\section*{Coverage by nucleating surface nitride islands}

\subsection*{Statement}

A silicon surface is exposed from time $t=0$ to a steady flux of atomic nitrogen at constant temperature. The nitride is modelled as flat islands that appear at random and spread sideways until they meet. The quantity sought is the fraction of the area that they occupy. The model has three premises.

\begin{description}
\item[P1, surface.] The surface is an unbounded plane, alike at every point and in every direction, and it is bare at $t=0$.
\item[P2, nucleation.] In a bare element of area $dA$, a nucleus appears during the time $d\tau$ with probability $J\,dA\,d\tau$, independently of other elements and of the earlier history. The rate $J$ is constant. No nucleus appears on covered area.
\item[P3, growth.] An island starts as a point, and its rim advances along the outward normal into bare area at the constant speed $v$. Growth stops along a line where two islands meet and continues elsewhere. The covered region at time $t$ is thus the union of the discs of radius $v(t-\tau_i)$ centred on the nuclei, where $\tau_i$ is the birth time of nucleus $i$.
\end{description}

The coverage $\theta(t)$ is the probability that a given point is covered at time $t$. By P1 it is the same for all points, so it also equals the mean covered fraction of any region. The bare fraction is $u=1-\theta$.

Under P1 to P3 the coverage follows the Kolmogorov--Johnson--Mehl--Avrami law in two dimensions,
\begin{equation}
\theta(t)=1-\exp\left(-\frac{\pi}{3}Jv^2t^3\right)=1-\exp\left[-\left(\frac{t}{t_0}\right)^3\right],
\qquad t_0=\left(\frac{3}{\pi Jv^2}\right)^{1/3}.
\label{eq:cover}
\end{equation}
The covering rate is
\begin{equation}
\frac{d\theta}{dt}=\pi Jv^2t^2\exp\left(-\frac{\pi}{3}Jv^2t^3\right).
\label{eq:rate}
\end{equation}
It has a single maximum, at the time $t_*$ given by
\begin{equation}
t_*^3=\frac{2}{\pi Jv^2},\qquad
\theta(t_*)=1-e^{-2/3}=0.487,\qquad
\left.\frac{d\theta}{dt}\right|_{t_*}=\frac{2e^{-2/3}}{t_*}.
\label{eq:peak}
\end{equation}
The coverage at the maximum is independent of $J$ and $v$. The mean number of nuclei formed per unit area by the time the layer has closed is
\begin{equation}
N_\infty=\Gamma(4/3)\,Jt_0=0.879\left(\frac{J}{v}\right)^{2/3},
\label{eq:density}
\end{equation}
where $\Gamma$ is the gamma function.

The coverage curve depends on $J$ and $v$ through the product $Jv^2$, so it cannot separate them. The pair $t_*$ and $N_\infty$ does, because Eqs.~\eqref{eq:cover}, \eqref{eq:peak} and \eqref{eq:density} can be solved in turn:
\begin{equation}
t_0=\left(\frac32\right)^{1/3}t_*,\qquad
J=\frac{N_\infty}{\Gamma(4/3)\,t_0},\qquad
v=\left(\frac{3}{\pi Jt_0^3}\right)^{1/2}.
\label{eq:invert}
\end{equation}

\subsection*{Example: a model of Si(111) under atomic nitrogen}

Take a model Si(111) surface held at $1050$~K, with circular islands as required by P3. Temperature and nitrogen flux enter through $J$ and $v$, for which we assume the values $J=10^{9}\ \mathrm{cm^{-2}\,s^{-1}}$ and $v=0.1\ \mathrm{nm\,s^{-1}}$. The numbers that follow belong to this model and are not measured properties of silicon.

How quickly does the nitride cover this model surface? The figure shows the coverage $\theta$ and the covering rate $d\theta/dt$, multiplied by $t_*$ to make it a pure number, against the exposure time for these values of $J$ and $v$. The coverage starts as $t^3$, rises fastest at $t_*$, where it has reached $0.487$, and then levels off toward $1$ as the bare area runs out.

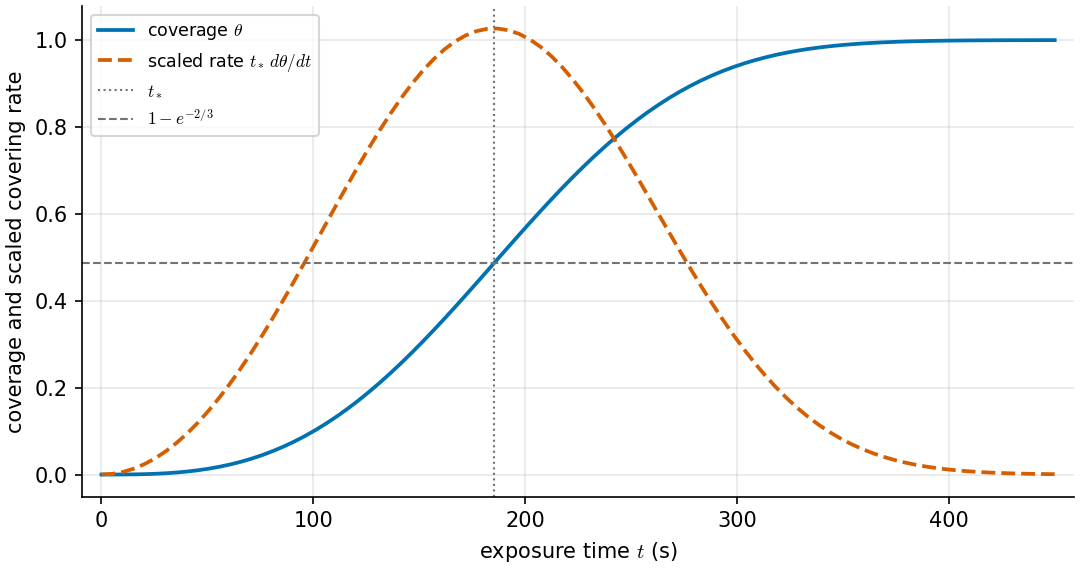

The time scale is $t_0=212$~s. The covering rate peaks at $t_*=185$~s, where it is $0.00554\ \mathrm{s^{-1}}$. An island born at the start of the exposure has by then a disc of radius $vt_*=18.5$~nm. The closed layer has grown from $N_\infty=1.89 \times 10^{11}\ \mathrm{cm^{-2}}$ nuclei, which corresponds to a mean area of $528\ \mathrm{nm^2}$ per island. Equations~\eqref{eq:cover} and \eqref{eq:rate} give the following course.

\begin{center}
\begin{tabular}{cccc}
\hline
$t/t_*$ & $t$ (s) & $\theta$ & $d\theta/dt$ ($\mathrm{s^{-1}}$)\\
\hline
$1/2$ & $92.7$ & $0.080$ & $0.00248$\\
$1$ & $185$ & $0.487$ & $0.00554$\\
$3/2$ & $278$ & $0.895$ & $0.00256$\\
$2$ & $371$ & $0.995$ & $2.08 \times 10^{-4}$\\
\hline
\end{tabular}
\end{center}

\subsection*{A geometric consequence of the growth rule}

Both derivations use the following \emph{spreading property}: if a point $\mathbf y$ is covered at time $\tau$, then every point $\mathbf x$ with $|\mathbf x-\mathbf y|\le v(t-\tau)$ is covered at the later time $t$.

To prove it, note that $\mathbf y$ lies at time $\tau$ in the disc of some nucleus born at position $\mathbf y_0$ and time $\tau_0$, so that $|\mathbf y-\mathbf y_0|\le v(\tau-\tau_0)$. The triangle inequality gives
\begin{equation}
|\mathbf x-\mathbf y_0|\le|\mathbf x-\mathbf y|+|\mathbf y-\mathbf y_0|\le v(t-\tau)+v(\tau-\tau_0)=v(t-\tau_0).
\label{eq:triangle}
\end{equation}
Hence $\mathbf x$ lies in the disc of the same nucleus at time $t$.

\subsection*{First derivation: the probability of an empty cone}

This route fixes one point and one time and finds directly the probability that no island has arrived there.

\paragraph{Candidates and phantoms.}
Scatter candidate nuclei over the whole plane, covered or not, independently and at the rate $J$ per unit area and time. They form a Poisson process of constant density $J$ in the space of positions and times. Accept a candidate as a real nucleus if it falls on bare area, and call it a phantom otherwise. The accepted candidates appear at the rate $J$ on bare area and at zero rate on covered area, so they satisfy P2.

Now let each phantom carry a disc that grows at speed $v$, as a real nucleus does. A phantom born at $(\mathbf y,\tau)$ sits on a point that is already covered. By the spreading property its whole disc is covered by real islands at every later time. Adding the phantom discs therefore leaves the covered region unchanged: that region is the union of the discs of all candidates. The candidates are mutually independent, which makes this union tractable.

\paragraph{The cone.}
A candidate born at $(\mathbf y,\tau)$ has reached the point $\mathbf x$ by time $t$ if
\begin{equation}
|\mathbf y-\mathbf x|\le v(t-\tau),\qquad 0\le\tau\le t.
\label{eq:cone}
\end{equation}
These conditions define a cone in position and time, with its apex at $(\mathbf x,t)$ and a base of radius $vt$ at $\tau=0$. The statement that $\mathbf x$ is bare at time $t$ is equivalent to the statement that this cone contains no candidate. The measure of the cone, an area multiplied by a time, is
\begin{equation}
V(t)=\int_0^t d\tau\int_0^{v(t-\tau)}2\pi r\,dr
=\int_0^t\pi v^2(t-\tau)^2\,d\tau=\frac{\pi}{3}v^2t^3.
\label{eq:volume}
\end{equation}
The mean number of candidates in it is the pure number
\begin{equation}
X=JV=\frac{\pi}{3}Jv^2t^3=\left(\frac{t}{t_0}\right)^3.
\label{eq:X}
\end{equation}

\paragraph{The probability that it is empty.}
Divide the cone into $M$ cells of equal measure $V/M$. To first order in $1/M$, each cell is empty with probability $1-X/M$. The cells are independent, so the probabilities multiply, and
\begin{equation}
u=\lim_{M\to\infty}\left(1-\frac{X}{M}\right)^M=e^{-X}.
\label{eq:void}
\end{equation}
With $\theta=1-u$ and Eq.~\eqref{eq:X}, this is Eq.~\eqref{eq:cover}.

\paragraph{The maximum.}
Since $dX/dt=3X/t=3X^{2/3}/t_0$, the covering rate as a function of $X$ is
\begin{equation}
\frac{d\theta}{dt}=\frac{3}{t_0}X^{2/3}e^{-X},\qquad
\frac{d}{dX}\ln\left(X^{2/3}e^{-X}\right)=\frac{2}{3X}-1.
\label{eq:logder}
\end{equation}
The logarithmic derivative is positive for $X<2/3$ and negative for $X>2/3$, and $X$ increases with time. The rate therefore has a single maximum, at $X=2/3$. There $t_*^3=2t_0^3/3=2/(\pi Jv^2)$ and $\theta=1-e^{-2/3}$. At the same instant $dX/dt=2/t_*$, so the rate is $2e^{-2/3}/t_*$. This proves Eq.~\eqref{eq:peak}.

\subsection*{Second derivation: a balance for the free rim}

This route follows the real islands in time and obtains a differential equation for the unknown function $u(t)$. It uses neither phantoms nor Eq.~\eqref{eq:void}.

\paragraph{Area balance.}
Call the border between covered and bare area the free rim, and let $\ell(t)$ be its mean length per unit area. During $dt$ each piece of free rim sweeps a strip of width $v\,dt$. The curvature of the arcs and the corners where they meet change the swept area at order $dt^2$, and islands born during $dt$ add area at order $dt^3$. In the limit $dt\to0$,
\begin{equation}
\frac{du}{dt}=-v\,\ell(t).
\label{eq:balance}
\end{equation}

\paragraph{Islands sorted by birth time.}
By P2, the mean number of real islands born per unit area between $\tau$ and $\tau+d\tau$ is $Ju(\tau)\,d\tau$. At time $t$ the disc of each has the circumference $2\pi v(t-\tau)$. Part of this circle lies inside other discs and is no longer free. Let $p(t,\tau)$ be the probability that a given point of the circle is still free. By P1 it is the same for all points of the circle, and summing over birth times gives
\begin{equation}
\ell(t)=\int_0^t Ju(\tau)\;2\pi v(t-\tau)\;p(t,\tau)\,d\tau.
\label{eq:rimsum}
\end{equation}

\paragraph{Survival of a rim point.}
Consider an island born at $(\mathbf y,\tau)$ and a point $\mathbf x$ on its circle at time $t$, so that $|\mathbf x-\mathbf y|=v(t-\tau)$. The point is free if no other disc contains it in its interior.

The chosen island affects the others by suppressing nucleation within its own disc, that is, at positions and times $(\mathbf z,t')$ with
\begin{equation}
|\mathbf z-\mathbf y|\le v(t'-\tau).
\label{eq:influence}
\end{equation}
By Eq.~\eqref{eq:triangle}, an island suppressed there would have stayed inside the chosen disc, so the influence extends no further. On the other hand, an island that holds $\mathbf x$ in its interior at time $t$ must have been born at some $(\mathbf z,t')$ with
\begin{equation}
|\mathbf x-\mathbf z|<v(t-t').
\label{eq:threat}
\end{equation}
No birth satisfies both conditions, since their sum and the triangle inequality would give $|\mathbf x-\mathbf y|<v(t-\tau)$, contrary to the choice of $\mathbf x$. The presence of the chosen island thus has no effect on whether another island covers $\mathbf x$.

Its birth does carry one piece of information, namely that $\mathbf y$ was bare at time $\tau$. By P2 the birth is otherwise independent of the history. Hence $p$ is a conditional probability for the surface without the chosen island:
\begin{equation}
p(t,\tau)=\Pr(\mathbf x\ \text{bare at}\ t\mid\mathbf y\ \text{bare at}\ \tau).
\label{eq:conditional}
\end{equation}
By the spreading property, if $\mathbf y$ were covered at $\tau$, then $\mathbf x$ would be covered at $t$. The event that $\mathbf x$ is bare at $t$ therefore implies that $\mathbf y$ was bare at $\tau$, and the joint probability of the two events is $u(t)$. Division by the probability of the condition gives
\begin{equation}
p(t,\tau)=\frac{u(t)}{u(\tau)}.
\label{eq:survival}
\end{equation}

\paragraph{The rate equation.}
On inserting Eq.~\eqref{eq:survival} into Eq.~\eqref{eq:rimsum}, the unknown factor $u(\tau)$ cancels:
\begin{equation}
\ell(t)=2\pi Jv\,u(t)\int_0^t(t-\tau)\,d\tau=\pi Jvt^2\,u(t).
\label{eq:rim}
\end{equation}
The area balance \eqref{eq:balance} becomes a closed linear equation, which we integrate from $u(0)=1$:
\begin{equation}
\frac{du}{dt}=-\pi Jv^2t^2\,u,\qquad
\ln u(t)=-\int_0^t\pi Jv^2\tau^2\,d\tau=-\frac{\pi}{3}Jv^2t^3.
\label{eq:ode}
\end{equation}
This is Eq.~\eqref{eq:cover}, and $d\theta/dt=v\ell$ is Eq.~\eqref{eq:rate}.

\paragraph{The maximum.}
Because $v$ is constant, the surface is covered fastest when the free rim is longest. Differentiating Eq.~\eqref{eq:rim} and using Eq.~\eqref{eq:ode},
\begin{equation}
\frac{d\ell}{dt}=2\pi Jvt\,u-\pi Jv^2t^2\,\ell=\pi Jvt\,u\left(2-\pi Jv^2t^3\right).
\label{eq:gainloss}
\end{equation}
The term $2\pi Jvt\,u$ comes from the growing circumference in Eq.~\eqref{eq:rimsum} and is the lengthening of the free arcs. The term $\pi Jv^2t^2\ell$ comes from the decay of $p$ and is the loss of rim where islands meet. The gain exceeds the loss until $\pi Jv^2t^3=2$, and the loss exceeds the gain afterwards. At that instant Eq.~\eqref{eq:ode} gives $\ln u=-2/3$, and Eq.~\eqref{eq:rim} gives $v\ell=2e^{-2/3}/t_*$. This proves Eq.~\eqref{eq:peak} a second time.

\paragraph{The number of islands.}
Summing the real births over all times, with the substitution $X=(\tau/t_0)^3$, gives
\begin{equation}
N_\infty=\int_0^\infty Ju(\tau)\,d\tau=\frac{Jt_0}{3}\int_0^\infty X^{-2/3}e^{-X}\,dX=\Gamma(4/3)\,Jt_0.
\label{eq:count}
\end{equation}
Inserting $t_0$ yields Eq.~\eqref{eq:density}, with the coefficient $\Gamma(4/3)(3/\pi)^{1/3}$.

\subsection*{What each route assumes}

\paragraph{The cone route.}
It assumes that nucleation can be continued onto covered area as a Poisson process, which is the independence in P2, and that the phantoms so introduced cover nothing new, which follows from P3. It needs the measure of the cone but neither the length of the rim nor a differential equation. It uses P1 within the base of the cone. Its result therefore holds at any point of a finite uniform surface that lies farther than $vt$ from the edge.

\paragraph{The rim route.}
It assumes that area is gained by the normal advance of a rim of finite length per unit area, which is P3. It uses the independence in P2 locally: a birth reveals that its site was bare and nothing more. It uses P1 to assign one function $u$ to both $\mathbf x$ and $\mathbf y$ in Eq.~\eqref{eq:survival}, and to turn probabilities into lengths and areas per unit area. The exponential arises here from a linear rate equation. The route also supplies the rim length and the number of real islands.

\paragraph{The constant nucleation rate.}
Neither route needs a constant $J$ until its time integral is evaluated. For a prescribed rate $J(\tau)$, the cone route gives $u=e^{-X}$ and the rim route gives $du/dt=-(dX/dt)\,u$, with the same function
\begin{equation}
X(t)=\pi v^2\int_0^tJ(\tau)(t-\tau)^2\,d\tau.
\label{eq:general}
\end{equation}
For a linear ramp $J=b\tau$ with constant $b>0$, this is $X=\pi bv^2t^4/12$. The covering rate is then proportional to $X^{3/4}e^{-X}$ and peaks at $X=3/4$, where the coverage is $0.528$. The third power of time and the peak coverage $1-e^{-2/3}$ thus rest on the constancy of $J$.

\paragraph{The common growth speed.}
Both routes need the spreading property, whose proof uses a speed shared by islands of all ages. Suppose instead that the radius is the square root of $D$ times the age, with constant $D>0$. Let one island be born at time zero, and let a phantom be born at time $\tau$ at a distance $d$ from its centre, with $0<d<\sqrt{D\tau}$. The far edge of the phantom disc leads the rim of the island by
\begin{equation}
d+\sqrt{D(t-\tau)}-\sqrt{Dt}\;\longrightarrow\;d>0\qquad(t\to\infty).
\label{eq:overtake}
\end{equation}
The phantom disc then emerges from the island, and the spreading property is lost. The cone route would count area that no real island has covered, and the rim route would lose the implication that leads to Eq.~\eqref{eq:survival}. The growth rule P3 is therefore a premise of both derivations.